# Flow maldistribution in U-type and Z-type laminar headers

**Lecturer:** Two parallel headers run along $x$ from $0$ to $L$. The supply header has pressure $p_1(x)$ and flow $Q_1(x)$, the return header $p_2(x)$ and $Q_2(x)$. Equal channels connect them. The total volume flow is $Q_0$, and it enters the supply header at $x=0$. In U-type feeding the outlet of the return header is also at $x=0$. In Z-type feeding it is at $x=L$. Both flows are counted positive in their own direction of travel.

**Student:** What do you assume about the liquid and the passages?

**Lecturer:** The liquid is Newtonian and incompressible, with one uniform viscosity $\mu$. The flow is steady, laminar and fully developed. The passages are straight, round and rigid, the plate lies horizontally, and junctions add no pressure loss of their own. Header inertia is dropped until Problem 6, where we work out its size.

## Problem 1. Two coefficients from the geometry

**Lecturer:** The headers have radius $a$. There are $N$ channels of radius $b$ and length $\ell$, at pitch $w$, so $L=Nw$. Find the header resistance $r$ per length and the channel conductance $g$ per header length. Then evaluate $sL$ with $s=\sqrt{2rg}$.

### Solution

**Student:** I start from the parabolic profile. A pressure gradient of magnitude $G$ in a pipe of radius $a$ gives the velocity $G(a^2-\rho_\perp^2)/(4\mu)$ at distance $\rho_\perp$ from the axis. Integrated over the cross-section,

$$Q=\int_0^a \frac{G(a^2-\rho_\perp^2)}{4\mu}\,2\pi\rho_\perp\,d\rho_\perp=\frac{\pi a^4}{8\mu}\,G .$$

The resistance per length is the gradient divided by the flow:

$$r=\frac{8\mu}{\pi a^4}.$$

**Lecturer:** And the channels?

**Student:** One channel under a pressure difference $\Delta$ has the gradient $\Delta/\ell$, so it passes $\pi b^4\Delta/(8\mu\ell)$. There is one channel per pitch $w$. But why may I smear separate holes into a continuous leak?

**Lecturer:** For now it is a premise: the channel flow per header length is $q(x)=g\,\Delta(x)$, with $\Delta=p_1-p_2$. Problem 5 removes the smearing. With it,

$$g=\frac{\pi b^4}{8\mu\ell w}.$$

**Student:** Then the viscosity cancels in the product:

$$rg=\frac{b^4}{a^4\,\ell w},\qquad sL=\left(\frac{b}{a}\right)^2\sqrt{\frac{2NL}{\ell}} .$$

The last step used $L^2/w=NL$.

**Lecturer:** So $sL$ is a pure number fixed by the shape of the passages. The header radius enters it as $a^{-2}$.

## Problem 2. U-type feeding

**Lecturer:** Find $\Delta(x)$ for U-type feeding, and the ratio $R_U$ of the largest to the smallest channel flow.

### Solution

**Student:** The supply flow at $x$ must feed all channels beyond $x$, so

$$Q_1(x)=\int_x^L g\,\Delta(y)\,dy .$$

The return header brings back the liquid of those same channels, so $Q_2(x)=Q_1(x)$. Doesn't the pressure loss in one header then compensate the loss in the other?

**Lecturer:** Write both gradients with respect to $x$. The supply flow runs towards larger $x$, so its pressure falls with $x$. The return flow runs towards smaller $x$, so its pressure rises with $x$:

$$\frac{dp_1}{dx}=-rQ_1,\qquad \frac{dp_2}{dx}=+rQ_2 .$$

Subtraction gives

$$\frac{d\Delta}{dx}=-r(Q_1+Q_2)=-2rQ_1 .$$

The two losses add up in the difference.

**Student:** With $dQ_1/dx=-g\Delta$, a second derivative gives

$$\frac{d^2\Delta}{dx^2}=2rg\,\Delta=s^2\Delta .$$

At $x=L$ no flow is left in the header, so $\Delta'(L)=0$. At $x=0$ the header carries everything, so $\Delta'(0)=-2rQ_0$. The condition at $L$ selects $\cosh s(L-x)$, and the one at $0$ sets the amplitude:

$$\Delta_U(x)=\frac{2rQ_0}{s}\,\frac{\cosh s(L-x)}{\sinh sL}.$$

**Lecturer:** Check the total flow.

**Student:** The integral of $\cosh s(L-x)$ from $0$ to $L$ is $\sinh(sL)/s$. The channels therefore pass $2rgQ_0/s^2=Q_0$, as they must.

**Lecturer:** The profile falls steadily from $x=0$ to $x=L$. The channel nearest the ports gets the most, and the farthest gets the least:

$$\boxed{R_U=\frac{\Delta_U(0)}{\Delta_U(L)}=\cosh sL}$$

## Problem 3. Z-type feeding

**Lecturer:** Now move the outlet to $x=L$. Find the profile and the ratio $R_Z$.

### Solution

**Student:** In this layout every path from inlet to outlet covers the same header length $L$ in total. Why isn't the flow simply uniform?

**Lecturer:** Equal header length doesn't mean equal header loss, because the flow in a header varies along it. The return header at $x$ carries the liquid of all channels before $x$, so $Q_2=Q_0-Q_1$. It now runs towards larger $x$, so

$$\frac{dp_2}{dx}=-rQ_2,\qquad \frac{d\Delta}{dx}=-rQ_1+rQ_2=r(Q_0-2Q_1).$$

**Student:** If $\Delta$ were constant, its derivative would vanish, and $Q_1$ would have to equal $Q_0/2$ everywhere. That contradicts $Q_1(0)=Q_0$. So a uniform flow is ruled out for $r>0$.

**Lecturer:** Good. Carry on with the second derivative.

**Student:** It is $-2r\,dQ_1/dx=2rg\Delta$, the same equation $\Delta''=s^2\Delta$ as before. The end conditions differ:

$$\Delta'(0)=-rQ_0,\qquad \Delta'(L)=+rQ_0 .$$

I write the general solution about the middle as $A\cosh s(x-L/2)+B\sinh s(x-L/2)$. Its slope is $sA\sinh s(x-L/2)+sB\cosh s(x-L/2)$. The first part is odd about the middle and the second is even. The prescribed slopes are opposite, so $B=0$, and

$$\Delta_Z(x)=\frac{rQ_0}{s}\,\frac{\cosh s(x-L/2)}{\sinh(sL/2)}.$$

**Lecturer:** Where are the extremes?

**Student:** The two end channels share the largest flow, and the middle has the smallest:

$$\boxed{R_Z=\frac{\Delta_Z(0)}{\Delta_Z(L/2)}=\cosh\frac{sL}{2}}$$

## Problem 4. How the two layouts are related

**Lecturer:** Show that at equal $Q_0$ the Z-type profile is the mean of the U-type profile and its mirror image. Relate $R_U$ to $R_Z$. Then find how far the weakest channel lies below the mean.

### Solution

**Student:** Why should a Z layout know anything about a U layout? The liquid runs differently in the return header.

**Lecturer:** Both profiles obey the same linear equation, so the end slopes decide. The U profile has slopes $-2rQ_0$ and $0$. Its mirror image has slopes $0$ and $+2rQ_0$. Their mean has slopes $-rQ_0$ and $+rQ_0$, which are those of the Z profile. The slopes at both ends fix the solution for $s>0$, so

$$\Delta_Z(x)=\tfrac12\left[\Delta_U(x)+\Delta_U(L-x)\right].$$

**Student:** For the ratios I use $\cosh 2u=2\cosh^2u-1$ with $u=sL/2$:

$$R_U=2R_Z^2-1,\qquad R_U-1=2(R_Z+1)(R_Z-1).$$

Since $R_Z\ge1$, the factor $2(R_Z+1)$ is at least 4.

**Lecturer:** So with the same plate, the excess of the ratio over one is at least four times as large in U-type as in Z-type feeding. Now the mean.

**Student:** The average of $\cosh s(L-x)$ over the header is $\sinh(sL)/(sL)$, and its smallest value is 1. For Z the same average is taken about the middle. Hence

$$\left(\frac{\bar q}{q_{\min}}\right)_U=\frac{\sinh sL}{sL},\qquad \left(\frac{\bar q}{q_{\min}}\right)_Z=\frac{\sinh(sL/2)}{sL/2}.$$

But I want a temperature, not a flow ratio.

**Lecturer:** Add three premises: each channel receives the same heat, all of it leaves with the liquid of that channel, and density and heat capacity are constant. The temperature rise from inlet to outlet of a channel is then inversely proportional to its flow. The mixed stream rises as much as a channel with the mean flow would. So $\bar q/q_{\min}$ is also the largest outlet rise divided by the rise of the mixed stream.

## Problem 5. Separate channels instead of a continuous leak

**Student:** Now I want my holes back. A plate has $N$ channels, and the first one isn't at the same place as the end of the header.

**Lecturer:** Then solve the ladder. Channel $n=1,\dots,N$ has the pressure difference $\delta_n$ and the flow $q_n=gw\,\delta_n$. Each header segment between neighbours has the resistance $rw$. Find both ratios for even $N$.

### Solution

**Student:** In the U layout both segments between channels $n$ and $n+1$ carry the flow of all later channels:

$$\delta_n-\delta_{n+1}=2rw\sum_{m>n}q_m .$$

Subtracting this from the same equation for the segment before channel $n$ leaves

$$\delta_{n-1}-2\delta_n+\delta_{n+1}=2rw\,q_n=(sw)^2\delta_n .$$

At the last channel, $\delta_{N-1}-\delta_N=(sw)^2\delta_N$.

**Lecturer:** The last equation has the form of the inner one with an added value $\delta_{N+1}=\delta_N$. The solution is therefore even about $n=N+\tfrac12$:

$$\delta_n\propto\cosh\left[(N+\tfrac12-n)\theta\right].$$

Inserting it gives $2\cosh\theta-2=(sw)^2$, which is

$$2\sinh\frac{\theta}{2}=sw=\frac{sL}{N}.$$

**Student:** The largest flow is at $n=1$ and the smallest at $n=N$, so

$$R_U^{(N)}=\frac{\cosh\left[(N-\tfrac12)\theta\right]}{\cosh(\theta/2)} .$$

And for Z?

**Lecturer:** The inner equation is the same. The end equations are

$$\delta_1-\delta_2=rw(Q_0-2q_1),\qquad \delta_N-\delta_{N-1}=rw(Q_0-2q_N).$$

They are mirror images, so $\delta_n$ is even about $(N+1)/2$ and proportional to $\cosh[(n-\tfrac{N+1}{2})\theta]$. For even $N$ the two middle channels lie half a step from the centre:

$$R_Z^{(N)}=\frac{\cosh\left[(N-1)\theta/2\right]}{\cosh(\theta/2)} .$$

**Student:** And the continuous formulas?

**Lecturer:** Let $N$ grow at fixed $sL$. Then $\theta\to0$ and $N\theta\to sL$, and the ratios tend to $\cosh sL$ and $\cosh(sL/2)$. The header pieces before the first channel and after the last one don't enter the ratios, because the equations for $\delta_n$ contain only the segments between channels.

## Problem 6. What header inertia does

**Student:** You dropped inertia without a number. A header slows its liquid down as it feeds the channels, and that must raise the pressure.

**Lecturer:** Then put it back. Assume that the header profile stays parabolic, that wall friction keeps its Poiseuille value, and that side streams carry no momentum along $x$ where they leave or enter. Find the inertial contribution to $\Delta$ in both layouts.

### Solution

**Lecturer:** Let $\rho$ be the density and $U_i=Q_i/(\pi a^2)$ the mean speeds, with $U_0=Q_0/(\pi a^2)$. The parabola $u=2U(1-\eta^2)$, with $\eta$ the distance from the axis in units of $a$, has the momentum flux per area $\beta\rho U^2$, where

$$\beta=\int_0^1\left[2(1-\eta^2)\right]^2 2\eta\,d\eta=\frac43 .$$

The flux of $x$-momentum along $x$ is quadratic in the speed, so it has the same sign for both directions of travel. Each header pressure gradient therefore gains the term $-\beta\rho\,d(U_i^2)/dx$.

**Student:** In the U layout $U_1=U_2$ at every $x$. The two terms are equal and drop out of $\Delta'$!

**Lecturer:** Yes. Under these premises $R_U=\cosh sL$ holds with inertia included. Now Z.

**Student:** There $U_2=U_0-U_1$, so $U_1^2-U_2^2=U_0(2U_1-U_0)$, and

$$\frac{d\Delta}{dx}=r(Q_0-2Q_1)-2\beta\rho U_0\frac{dU_1}{dx}.$$

$U_1$ falls from $U_0$ to $0$. The last term integrates to $+2\beta\rho U_0^2$ over the header, so it favours the channels near the outlet.

**Lecturer:** Compare that with the viscous difference between end and middle. From Problem 3,

$$\Delta_Z(0)-\Delta_Z(L/2)=\frac{rQ_0}{s}\,\frac{\cosh(sL/2)-1}{\sinh(sL/2)}=\frac{rQ_0}{s}\tanh\frac{sL}{4}.$$

With $r=8\mu/(\pi a^4)$ and $\beta=\tfrac43$, the quotient is

$$\Pi=\frac{2\beta\rho U_0^2\,s}{rQ_0\tanh(sL/4)}=\frac{\rho Q_0}{3\pi\mu}\,\frac{s}{\tanh(sL/4)} .$$

The Z-type formula rests on the premise $\Pi\ll1$.

## Problem 7. A copper cold plate with cold water-glycol

**Lecturer:** A copper plate has 20 drilled channels of radius 1 mm and length 80 mm, at a pitch of 5 mm. Both headers have radius 2.5 mm. The total flow is 0.3 cm³/s. For the cold water-glycol we take a model liquid with an assumed viscosity of 0.02 Pa s and an assumed density of 1080 kg/m³. Find the flow ratios for both layouts and test the inertia premise. Then find the header radius that brings the ratio down to 1.1.

### Solution

**Student:** The header length is $L=Nw=$ 100 mm. Problem 1 gives

$$sL=\left(\frac{b}{a}\right)^2\sqrt{\frac{2NL}{\ell}},$$

which is 1.13. I put this into the results of Problems 2 to 5:

| Quantity | U-type | Z-type |
|---|---|---|
| Largest over smallest flow, continuous | 1.711 | 1.164 |
| Largest over smallest flow, separate channels | 1.672 | 1.147 |
| Mean over smallest flow, continuous | 1.227 | 1.054 |

**Lecturer:** For this plate the separate channels give slightly smaller ratios than the continuous formulas. With the heat premises of Problem 4, the last row is also the largest outlet rise over the rise of the mixed stream.

**Student:** The liquid is cold and thick. Shouldn't that make the distribution worse?

**Lecturer:** The viscosity cancelled in $sL$. It raises the header loss and the channel loss by the same factor, so the pressure differences grow at given flow while their ratios stay. What it does change is the inertia premise. Put in the numbers.

**Student:** I get $\Pi=$ 0.0706. That is less than a tenth, so the Z-type formula is used within its premise. At fixed flow and density, $\Pi$ is proportional to $1/\mu$, so a thicker liquid makes it smaller.

**Lecturer:** That is what the cold does for us here.

**Student:** And the copper? It shrinks when it is cooled.

**Lecturer:** A uniform contraction multiplies $a$, $b$, $\ell$ and $L$ by one common factor. $N$ stays, and $sL$ contains the lengths in the ratios $b/a$ and $L/\ell$. So the flow ratio doesn't change.

**Student:** Then the lever is the header radius. For a target ratio $R_*$ the U layout needs $sL=\operatorname{arcosh}R_*$, and the Z layout allows $sL=2\operatorname{arcosh}R_*$. Solved for the radius,

$$a_U=b\,\frac{(2NL/\ell)^{1/4}}{\sqrt{\operatorname{arcosh}R_*}},\qquad a_Z=\frac{a_U}{\sqrt2}.$$

For $R_*=$ 1.1 this gives $a_U=$ 3.99 mm and $a_Z=$ 2.82 mm.

The header radius $a$ is varied in the plot of the continuous ratios $R_U$ and $R_Z$, with 20 channels of radius 1 mm and length 80 mm held at a pitch of 5 mm. Both ratios fall towards one as the headers widen, and the Z-type curve reaches the target $R_*=$ 1.1 at the smaller radius.

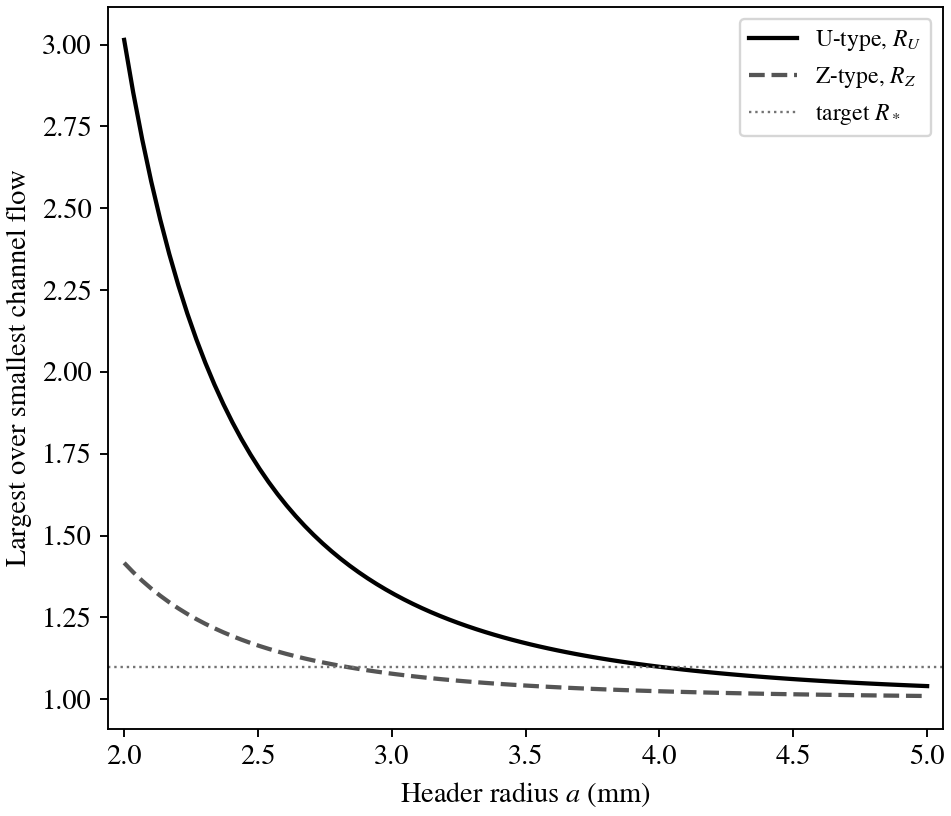

**Lecturer:** At the same target ratio, the U-type header must be wider by the factor $\sqrt2$, whatever the target. The whole result in one line:

$$R_U=\cosh sL,\qquad R_Z=\cosh\frac{sL}{2},\qquad s=\sqrt{2rg}.$$